\section*{Wall thickness of microchannel fins: tall and short}

At fixed channel width, tall fins give the greatest base-area heat transfer coefficient when the wall is as thick as the channel is wide. The attempt worked first below applies this result to short fins, and its answer is wrong.

\subsection*{Model and conventions}

Parallel fins of thickness $t$ and height $H$ stand on a base, separated by channels of width $w$. The heat sink is a model of aluminium fins in a fluorinated dielectric liquid, with these values:
\begin{itemize}
\item assumed conductivities $k_s=$ 200 W/(m\,K) for the metal and $k_f=$ 0.06 W/(m\,K) for the liquid;
\item an assumed, fixed Nusselt number $\mathrm{Nu}=$ 8, based on the length $2w$, for fully developed flow;
\item $w=$ 100 $\mu$m, $H=$ 500 $\mu$m, and a base heat flux of 50 W/cm$^2$.
\end{itemize}
The film coefficient on the fin flanks is therefore
\begin{equation}
h=\frac{\mathrm{Nu}\,k_f}{2w}. \label{eq:film}
\end{equation}
Temperatures are measured from the local mean liquid temperature, taken as uniform over the channel height. The base is at $\theta_b$. Heat flows in the fin along its height alone, and the fin tip and the channel floor are insulated. The base-area coefficient $U$ is the heat flow per unit base area divided by $\theta_b$. The wall thickness $t$ is varied while $w$, $H$ and $\mathrm{Nu}$ stay fixed.

\subsection*{The wrong attempt}

\textbf{This attempt is wrong.} Each fin is wetted on two sides, so its heat flow per unit length along the channel is written as
\begin{equation}
q'=\sqrt{2hk_st}\;\theta_b . \label{eq:faulty}
\end{equation}
Dividing by the pitch $w+t$ and by $\theta_b$, and inserting \eqref{eq:film}, gives
\begin{equation}
U=\frac{1}{w+t}\sqrt{\frac{\mathrm{Nu}\,k_fk_st}{w}} . \label{eq:tall}
\end{equation}
This is greatest at $t=w$, where
\begin{equation}
U=\frac{\sqrt{\mathrm{Nu}\,k_fk_s}}{2w}. \label{eq:claim}
\end{equation}
The attempt thus chooses walls of 100 $\mu$m and claims $U=$ 4.90 W/(cm$^2$\,K).

\subsection*{The symptom}

No part of the fin is hotter than its root, so the two flanks can pass at most $2hH\theta_b$ per unit length. Hence
\begin{equation}
U\le\frac{2hH}{w+t}=\frac{\mathrm{Nu}\,k_fH}{w(w+t)} . \label{eq:bound}
\end{equation}
At $t=w$ this bound is 1.20 W/(cm$^2$\,K). The claimed coefficient is 4.08 times as large, more than a fin with its whole surface at the root temperature could deliver.

\subsection*{The faulty line}

The fault is equation \eqref{eq:faulty}. It holds for a fin much taller than its decay length
\begin{equation}
\frac1m=\sqrt{\frac{k_st}{2h}}=\sqrt{\frac{k_swt}{\mathrm{Nu}\,k_f}} .
\end{equation}
At $t=w$ the decay length is 2.04 mm, so $mH=$ 0.245. The fin is short, and its height cannot be dropped from the heat flow.

\subsection*{The mended derivation}

Let $z$ run from the root to the tip. The heat balance of a slice of fin is
\begin{equation}
k_st\,\frac{d^2\theta}{dz^2}=2h\theta .
\end{equation}
With $\theta(0)=\theta_b$ and $d\theta/dz=0$ at $z=H$, the solution is
\begin{equation}
\theta=\theta_b\,\frac{\cosh m(H-z)}{\cosh mH}.
\end{equation}
Integrating $2h\theta$ over the height gives the heat flow
\begin{equation}
q'=\sqrt{2hk_st}\,\tanh(mH)\,\theta_b .
\end{equation}
The factor $\tanh(mH)$ is what the attempt lacked. Define
\begin{equation}
r=\frac tw,\qquad
\Lambda=\frac Hw\sqrt{\frac{\mathrm{Nu}\,k_f}{k_s}},\qquad
x=mH=\frac{\Lambda}{\sqrt r}.
\end{equation}
Then
\begin{equation}
U=\frac{\sqrt{\mathrm{Nu}\,k_fk_s}}{w}\;
\frac{\sqrt r\,\tanh(\Lambda/\sqrt r)}{1+r}. \label{eq:full}
\end{equation}

\paragraph{Tall fins.} For $\Lambda\to\infty$ the hyperbolic tangent tends to 1 at each fixed $r$, and \eqref{eq:full} becomes \eqref{eq:tall}. Since
\begin{equation}
\frac{d}{dr}\,\frac{\sqrt r}{1+r}=\frac{1-r}{2\sqrt r\,(1+r)^2},
\end{equation}
the coefficient rises up to $r=1$ and falls beyond it. The best wall has $t=w$, and the maximum is \eqref{eq:claim}.

\paragraph{Any height.} Differentiating the logarithm of \eqref{eq:full} gives
\begin{equation}
\frac{d\ln U}{dr}=\frac1{2r}\left(1-\frac{2x}{\sinh 2x}\right)-\frac1{1+r}.
\end{equation}
Setting this to zero yields
\begin{equation}
r=\frac{\sinh2x-2x}{\sinh2x+2x},\qquad x\sqrt r=\Lambda . \label{eq:opt}
\end{equation}
The ratio $\sinh(2x)/(2x)$ increases with $x$, so the first expression rises from 0 towards 1. The product $x\sqrt r$ then rises from 0 without bound and equals $\Lambda$ once. Because $U$ vanishes for $r\to0$ and for $r\to\infty$, this single stationary point is the maximum. It has $r<1$: at any finite height, the best wall is thinner than the channel.

\paragraph{Short fins.} For small $x$, \eqref{eq:opt} gives $r\to x^2/3$. Combined with $x\sqrt r=\Lambda$, this yields $r\to\Lambda/\sqrt3$, or
\begin{equation}
t\to H\sqrt{\frac{\mathrm{Nu}\,k_f}{3k_s}}\qquad(\Lambda\to0). \label{eq:short}
\end{equation}
The reason shows in the fin efficiency $\tanh(x)/x$, the ratio of the actual heat flow to that of a fin at root temperature throughout. While it is near one, $U$ is close to the bound \eqref{eq:bound}, which increases as $t$ decreases. Thinning the wall fits more fins on the base, until the temperature drop along each fin cancels the gain.

This balance between more fins and a larger temperature drop sets the maximum of the full result \eqref{eq:full}, plotted against $t$ with the tall-fin formula \eqref{eq:tall} and the bound \eqref{eq:bound} for $w=$ 100 $\mu$m, $H=$ 500 $\mu$m, $\mathrm{Nu}=$ 8, $k_s=$ 200 W/(m\,K) and $k_f=$ 0.06 W/(m\,K). The full curve follows the tall-fin formula for very thin walls and the bound for thick ones. Its maximum lies between these regimes, at $t=$ 13.7 $\mu$m, whereas the tall-fin formula peaks at $t=w$, far above the bound.

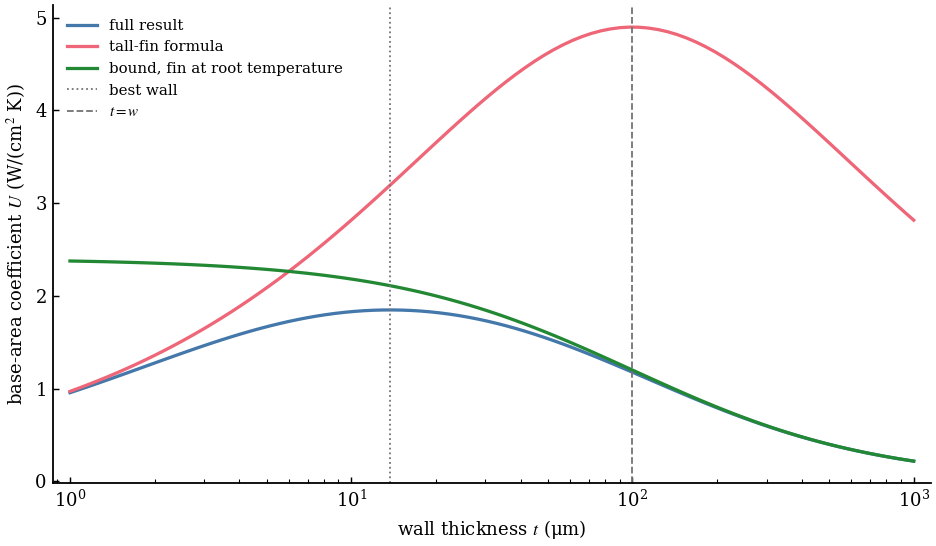

\subsection*{The size of the error}

At $t=w$ the model fin has an efficiency of 0.980. Solving \eqref{eq:opt} gives a best wall of 13.7 $\mu$m; the limiting form \eqref{eq:short} gives 14.1 $\mu$m. The last column below is the base flux divided by $U$.

\begin{center}
\begin{tabular}{lccc}
\hline
Case & $t$ ($\mu$m) & $U$ (W/(cm$^2$\,K)) & $\theta_b$ (K)\\
\hline
Wrong attempt, claimed & 100 & 4.90 & 10.2\\
Same wall, correct & 100 & 1.18 & 42.5\\
Best wall, correct & 13.7 & 1.85 & 27.0\\
\hline
\end{tabular}
\end{center}

The attempt overstates the coefficient of its own design by a factor of 4.16. It also picks the wrong wall: at the same channel width and fin height, the best wall raises the true coefficient by a factor of 1.57.

\paragraph{A wetted floor.} If the channel floor is at $\theta_b$ and has the same film coefficient $h$, it adds
\begin{equation}
\Delta U=\frac{hw}{w+t}=\frac{\mathrm{Nu}\,k_f}{2(w+t)}
\end{equation}
to \eqref{eq:full}. This term decreases with $t$, so it moves the maximum to a still thinner wall, 12.9 $\mu$m in the model.